# Atom–atom polarisability: from orbital pairs to quinoline and isoquinoline

## Conventions

A π system has $N$ atoms, each carrying one real basis orbital, and the basis is orthonormal. The Hückel matrix $H$ has Coulomb integrals $H_{rr}=\alpha_r$ on its diagonal. Its off-diagonal elements equal $\beta<0$ for bonded atoms and zero otherwise. These parameters do not depend on the electron distribution. Orbital $|k\rangle$ has energy $e_k$ and real, orthonormal coefficients $c_{rk}$.

The labels $r,s$ denote atoms, $i,m$ occupied orbitals, $j$ unoccupied orbitals and $k,l$ any orbitals. The electron number is fixed and the shell is closed: the lowest orbitals hold two electrons each, the others are empty, and $e_i<e_j$ for every pair. Degeneracy within either set is allowed. The π populations, the π energy and the atom–atom polarisabilities are defined by

$$q_r=2\sum_i c_{ri}^2,\qquad E=2\sum_i e_i,\qquad \pi_{rs}=\frac{\partial q_r}{\partial\alpha_s},$$

where the derivative holds all other elements of $H$ fixed.

## Problem 1. Response of the occupied orbitals

Let $P=\sum_i|i\rangle\langle i|$ be the projector on the occupied orbitals. Find the matrix elements of $P'=\partial P/\partial\alpha_s$ between the unperturbed orbitals.

**Solution.** The gap separates the occupied from the unoccupied eigenvalues, so $P$ is an analytic function of $\alpha_s$. The matrix $V=\partial H/\partial\alpha_s$ has a 1 in position $(s,s)$ and zeros elsewhere, which gives $\langle k|V|l\rangle=c_{sk}c_{sl}$.

Differentiating $P^2=P$ gives $PP'+P'P=P'$. With $n_k=1$ for an occupied orbital and $n_k=0$ for an unoccupied one,

$$(n_k+n_l-1)\,\langle k|P'|l\rangle=0 .$$

Elements between two occupied orbitals therefore vanish, as do those between two unoccupied orbitals.

Differentiating $HP=PH$ gives $HP'-P'H=PV-VP$. Take the element between an occupied $i$ and an unoccupied $j$, using $\langle i|P=\langle i|$ and $P|j\rangle=0$. The result is $(e_i-e_j)\langle i|P'|j\rangle=\langle i|V|j\rangle$. Since $P'$ is real and symmetric,

$$P'=\sum_i\sum_j\frac{c_{si}c_{sj}}{e_i-e_j}\,\bigl(|i\rangle\langle j|+|j\rangle\langle i|\bigr).\tag{1}$$

To first order, the density changes through the mixing of occupied with unoccupied orbitals.

## Problem 2. The sum over orbital pairs

Express $\pi_{rs}$ through the unperturbed orbitals. Prove that it is symmetric, that $\sum_s\pi_{rs}=0$, and that $\pi_{rr}<0$ whenever $0<q_r<2$.

**Solution.** The population is $q_r=2P_{rr}$. Each of the two operators in the bracket of (1) has the diagonal element $c_{ri}c_{rj}$ on atom $r$. Together with the double occupancy this gives a factor 4:

$$\boxed{\;\pi_{rs}=4\sum_{i}^{\mathrm{occ}}\sum_{j}^{\mathrm{unocc}}\frac{c_{ri}c_{si}c_{rj}c_{sj}}{e_i-e_j}\;}\tag{2}$$

*Symmetry.* Every term is unchanged when $r$ and $s$ are exchanged, so $\pi_{rs}=\pi_{sr}$.

*Sum rule.* Summing over $s$ produces the factor $\sum_s c_{si}c_{sj}$, which is zero by orthogonality. Hence

$$\sum_s\pi_{rs}=0,\qquad \sum_r\pi_{rs}=0 .$$

The first form says that a common shift of all Coulomb integrals moves no charge. The second says that a shift on one atom conserves the number of electrons.

*Sign.* For $r=s$ each numerator is $c_{ri}^2c_{rj}^2\ge0$ and each denominator is negative, so $\pi_{rr}\le0$. The sum vanishes if and only if all $c_{ri}$ or all $c_{rj}$ vanish. Because $\sum_k c_{rk}^2=1$, these two cases mean $q_r=0$ and $q_r=2$. Thus $\pi_{rr}<0$ for $0<q_r<2$: lowering $\alpha_r$ draws electrons to atom $r$.

## Problem 3. The energy through second order

Show that $\partial E/\partial\alpha_s=q_s$, and expand $E$ in the changes of the Coulomb integrals.

**Solution.** Write $E=2\,\mathrm{Tr}(PH)$. Then

$$\frac{\partial E}{\partial\alpha_s}=2\,\mathrm{Tr}(P'H)+2\,\mathrm{Tr}(PV).$$

The first trace equals $\sum_k e_k\langle k|P'|k\rangle$, which vanishes because (1) has no diagonal elements in the orbital basis. The second term is $2P_{ss}=q_s$. A further derivative gives $\partial^2E/\partial\alpha_r\partial\alpha_s=\pi_{rs}$, and Taylor's theorem yields

$$\delta E=\sum_r q_r\,\delta\alpha_r+\frac12\sum_{r,s}\pi_{rs}\,\delta\alpha_r\,\delta\alpha_s+O(\delta\alpha^3),$$

with $q_r$ and $\pi_{rs}$ taken for the unperturbed system. For a change on a single atom,

$$\boxed{\;\delta E=q_r\,\delta\alpha_r+\tfrac12\,\pi_{rr}\,\delta\alpha_r^2+O(\delta\alpha_r^3)\;}\tag{3}$$

The first term is the energy change at frozen populations. The second comes from their redistribution. For $0<q_r<2$ it is negative for either sign of $\delta\alpha_r$.

## Problem 4. Ethylene

Evaluate (2) for two bonded atoms with $\alpha_1=\alpha_2=\alpha$ and two electrons. Check the result by solving the problem with $\alpha_1=\alpha+\delta$ in closed form.

**Solution.** The occupied orbital $(1,1)/\sqrt2$ has energy $\alpha+\beta$, and the unoccupied orbital $(1,-1)/\sqrt2$ has energy $\alpha-\beta$. There is one pair, so

$$\pi_{11}=4\cdot\frac{1/4}{2\beta}=\frac1{2\beta},\qquad \pi_{12}=-\frac1{2\beta}.$$

As $\beta<0$, $\pi_{11}$ is negative, and the two values add to zero.

With the shift $\delta$, the secular equation is $(e-\alpha-\delta)(e-\alpha)=\beta^2$. Its roots are

$$e_\pm=\alpha+\tfrac12\delta\pm\tfrac12R,\qquad R=\sqrt{\delta^2+4\beta^2}.$$

The projector on the lower level is $P=(e_+-H)/R$, so

$$q_1=1-\frac{\delta}{R},\qquad E=2e_-=2\alpha+\delta-R .$$

For negative $\beta$ the root expands as $R=-2\beta-\delta^2/(4\beta)+O(\delta^4)$. Therefore

$$q_1=1+\frac{\delta}{2\beta}+O(\delta^3),\qquad \delta E=\delta+\frac{\delta^2}{4\beta}+O(\delta^4),$$

in agreement with (2) and (3) for an unperturbed population of 1.

## Problem 5. Alternant hydrocarbons

In an alternant hydrocarbon all $\alpha_r$ equal $\alpha$, and the atoms can be given signs $\sigma_r=\pm1$ such that every bond joins opposite signs. Write $H=\alpha+\beta A$, where $A$ is the adjacency matrix, and $e_k=\alpha+x_k\beta$. Suppose that there are $N$ electrons and that no $x_k$ is zero.

(a) Show that $q_r=1$, and express the dimensionless polarisability $\Pi_{rs}=\beta\pi_{rs}$ through the occupied orbitals.

(b) Determine the sign of $\Pi_{rs}$.

(c) For $\delta\alpha_s=h\beta$, expand $q_r$ and $\delta E$ in $h$ and give the orders of the remainders.

**Solution.** (a) Let $S$ be the diagonal matrix of the $\sigma_r$. Every bond joins opposite signs, so $SAS=-A$. An orbital with coefficients $c_{rm}$ and eigenvalue $x_m$ thus has a partner with coefficients $\sigma_rc_{rm}$ and eigenvalue $-x_m$. The $N/2$ orbitals with $x>0$ are occupied, and their partners are empty. Partners have equal squared coefficients, so $q_r=\sum_kc_{rk}^2=1$.

In (2), let $j$ be the partner of the occupied orbital $m$. The denominator becomes $\beta(x_i+x_m)$, and

$$\Pi_{rs}=4\sigma_r\sigma_s\sum_{i}^{\mathrm{occ}}\sum_{m}^{\mathrm{occ}}\frac{c_{ri}c_{si}\,c_{rm}c_{sm}}{x_i+x_m}.\tag{4}$$

(b) Since $x_i+x_m>0$, one may insert $1/(x_i+x_m)=\int_0^\infty e^{-(x_i+x_m)u}\,du$. The double sum then becomes a square:

$$\sigma_r\sigma_s\Pi_{rs}=4\int_0^\infty\Bigl(\sum_i c_{ri}c_{si}\,e^{-x_iu}\Bigr)^2du\;\ge0 .$$

Hence $\Pi_{rs}\ge0$ for atoms of the same sign and $\Pi_{rs}\le0$ for atoms of opposite sign. The response alternates along any chain of bonds.

(c) The perturbed matrix is $\alpha+\beta(A+hV)$, and $S(A+hV)S=-(A-hV)$. As long as the gap stays open, $S$ maps the occupied orbitals at $h$ onto the unoccupied orbitals at $-h$. It follows that $q_r(h)+q_r(-h)=2$, so $q_r-1$ is odd in $h$. Integrating $dE/dh=\beta q_s$ then gives the energy:

$$q_r=1+\Pi_{rs}h+O(h^3),\qquad \frac{\delta E}{\beta}=h+\tfrac12\Pi_{ss}h^2+O(h^4).\tag{5}$$

## Problem 6. The polarisabilities of naphthalene

Naphthalene has the perimeter 1, 2, 3, 4, 4a, 5, 6, 7, 8, 8a and the central bond 4a–8a. Find its five occupied orbitals by symmetry. Calculate $\Pi_{r1}$ and $\Pi_{r2}$ for all atoms, and find the share of the frontier pair (highest occupied and lowest unoccupied orbital) in $\Pi_{11}$ and $\Pi_{22}$.

**Solution.** The molecule is alternant, with $\sigma_r=+1$ on atoms 1, 3, 4a, 6, 8 and $\sigma_r=-1$ on the others. Let $p=\pm1$ be the parity of an orbital under the reflection that exchanges atoms 1 and 8. Let $t=\pm1$ be its parity under the reflection that exchanges 1 and 4. In the order of the perimeter the coefficients are

$$(a,\;b,\;tb,\;ta,\;tg,\;pta,\;ptb,\;pb,\;pa,\;g),$$

with $g=0$ for $p=-1$ and the normalisation $4a^2+4b^2+2g^2=1$. The secular equations at atoms 1, 2 and 8a read

$$xa=b+g,\qquad (x-t)\,b=a,\qquad (x-t)\,g=(1+p)\,a .$$

They have three kinds of solution:

- For $p=-1$, $g=0$ and $x(x-t)=1$.
- For $p=+1$ and $x\ne t$, $g=2b$ and $x(x-t)=3$.
- For $p=+1$ and $x=t$, $a=0$ and $g=-b$.

With both values of $t$ this makes ten roots, none of them zero. The five positive roots belong to the occupied orbitals.

| $i$ | $p$ | $t$ | $x_i$ | $a_i$ | $b_i$ | $g_i$ |
|---|---|---|---|---|---|---|
| 1 | + | + | $(\sqrt{13}+1)/2$ = 2.3028 | 0.3006 | 0.2307 | 0.4614 |
| 2 | − | + | $(\sqrt5+1)/2$ = 1.6180 | 0.2629 | 0.4253 | 0 |
| 3 | + | − | $(\sqrt{13}-1)/2$ = 1.3028 | 0.3996 | 0.1735 | 0.3470 |
| 4 | + | + | 1 | 0 | 0.4082 | -0.4082 |
| 5 | − | − | $(\sqrt5-1)/2$ = 0.6180 | 0.4253 | 0.2629 | 0 |

Each polarisability in (4) is a sum over 25 pairs. For example,

$$\Pi_{11}=4\sum_{i,m}\frac{a_i^2a_m^2}{x_i+x_m},\qquad \Pi_{21}=-4\sum_{i,m}\frac{a_ib_i\,a_mb_m}{x_i+x_m}.$$

Carrying out the sums for all atoms gives:

| Atom $r$ | $\Pi_{r1}$ | $\Pi_{r2}$ |
|---|---|---|
| 1 | 0.4428 | -0.2134 |
| 2 | -0.2134 | 0.4049 |
| 3 | 0.0177 | -0.1096 |
| 4 | -0.1394 | 0.0177 |
| 4a | 0.0036 | -0.0486 |
| 5 | -0.0232 | 0.0064 |
| 6 | 0.0064 | -0.0326 |
| 7 | -0.0323 | 0.0001 |
| 8 | 0.0267 | -0.0323 |
| 8a | -0.0889 | 0.0073 |

Each column sums to zero within rounding, the signs alternate, and $\Pi_{12}=\Pi_{21}$. The positive $\Pi_{11}$ and $\Pi_{22}$ correspond to negative $\pi_{11}$ and $\pi_{22}$, because $\beta<0$. Position 1 is the more polarisable of the two.

The frontier pair is the term $i=m=5$. It contributes $2a_5^4/x_5$ = 0.1059 to $\Pi_{11}$ and $2b_5^4/x_5$ = 0.0155 to $\Pi_{22}$, which are shares of 24 % and 3.8 %. Although this pair has the smallest denominator, the other pairs supply the greater part of both sums.

## Problem 7. Quinoline and isoquinoline

Model quinoline as naphthalene with nitrogen at position 1, and isoquinoline as naphthalene with nitrogen at position 2. Nitrogen supplies one π electron and has $\alpha_{\mathrm N}=\alpha+h\beta$, with the assumed model parameter $h$ = 0.5. All other matrix elements keep their values.

(a) Find the π populations to first order, and identify the two most depleted carbon atoms of each isomer.

(b) Decide which isomer has the lower π energy in this model.

(c) Compare with a direct diagonalisation of the perturbed matrices.

**Solution.** The perturbation $h\beta V$ has the eigenvalues $h\beta$ and zero. By Weyl's inequality it lowers each level by an amount between zero and $h|\beta|$. The gap therefore remains at least $(2x_5-h)|\beta|$ = 0.736 $|\beta|$, and the closed-shell premise holds from naphthalene to either isomer.

(a) By (5), $q_r=1+h\Pi_{r1}$ in quinoline and $q_r=1+h\Pi_{r2}$ in isoquinoline.

| Atom $r$ | $q_r$, quinoline | $q_r$, isoquinoline |
|---|---|---|
| 1 | 1.2214 (N) | 0.8933 |
| 2 | 0.8933 | 1.2024 (N) |
| 3 | 1.0089 | 0.9452 |
| 4 | 0.9303 | 1.0089 |
| 4a | 1.0018 | 0.9757 |
| 5 | 0.9884 | 1.0032 |
| 6 | 1.0032 | 0.9837 |
| 7 | 0.9839 | 1.0001 |
| 8 | 1.0134 | 0.9839 |
| 8a | 0.9556 | 1.0037 |

Nitrogen gains 0.221 electron in quinoline and 0.202 electron in isoquinoline. In quinoline the largest loss is at C2, followed by C4. In isoquinoline it is at C1, followed by C3. The symmetry $\pi_{12}=\pi_{21}$ makes the first-order losses at C2 of quinoline and C1 of isoquinoline equal.

(b) The first-order energy change is $h\beta$ for both isomers, because every atom of naphthalene has $q_r=1$. The isomers first differ in second order:

$$E_{\text{quinoline}}-E_{\text{isoquinoline}}=\tfrac12\,(\Pi_{11}-\Pi_{22})\,h^2\beta+O(h^4).$$

The leading term equals 0.0047 $\beta$. It is negative, so quinoline has the lower π energy in this model.

(c) Diagonalising $A+hV$ and filling the five orbitals of largest $x$ gives the last column below.

| Isomer | Quantity | From (5) | Diagonalisation |
|---|---|---|---|
| Quinoline | $q$ at N1 | 1.2214 | 1.2161 |
| Quinoline | $q$ at C2 | 0.8933 | 0.8962 |
| Quinoline | $q$ at C4 | 0.9303 | 0.9319 |
| Quinoline | $\delta E/\beta$ | 0.5553 | 0.5547 |
| Isoquinoline | $q$ at N2 | 1.2024 | 1.1984 |
| Isoquinoline | $q$ at C1 | 0.8933 | 0.8955 |
| Isoquinoline | $q$ at C3 | 0.9452 | 0.9466 |
| Isoquinoline | $\delta E/\beta$ | 0.5506 | 0.5501 |

The largest difference among the listed populations is 0.0053 electron. Diagonalisation puts quinoline lower by 0.0046 $|\beta|$, against 0.0047 $|\beta|$ from the polarisabilities. In both calculations, nitrogen at the more polarisable position 1 collects more π charge and gives the model the lower π energy.

The parameter $h$ is varied in the plot, with all other matrix elements fixed, to compare the first-order populations (5) with diagonalisation for the nitrogen of each isomer and for C2 of quinoline. The straight lines lie close to the full results up to the assumed $h$ = 0.5; beyond it they increasingly overestimate the charge shifts, as the remainder of order $h^3$ grows. Over the whole range, nitrogen gains more charge in quinoline than in isoquinoline.

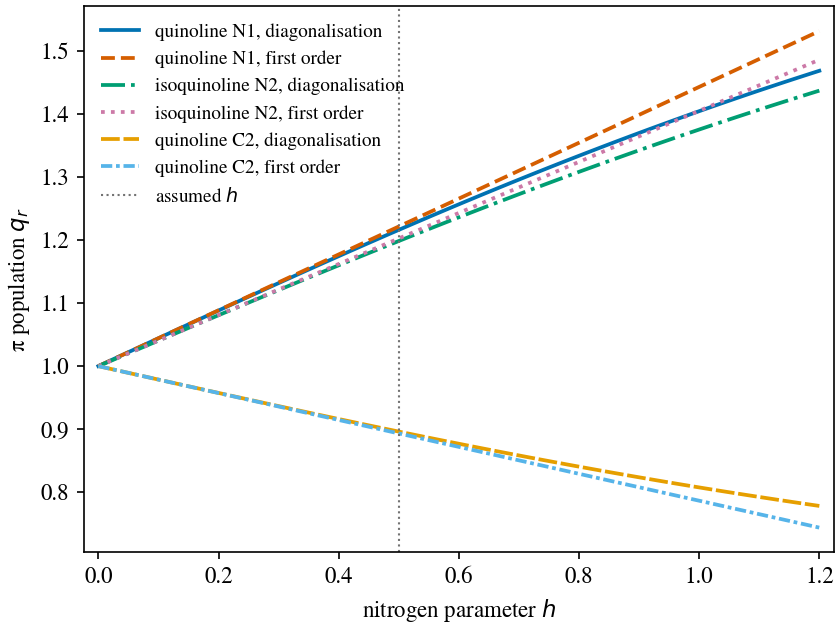

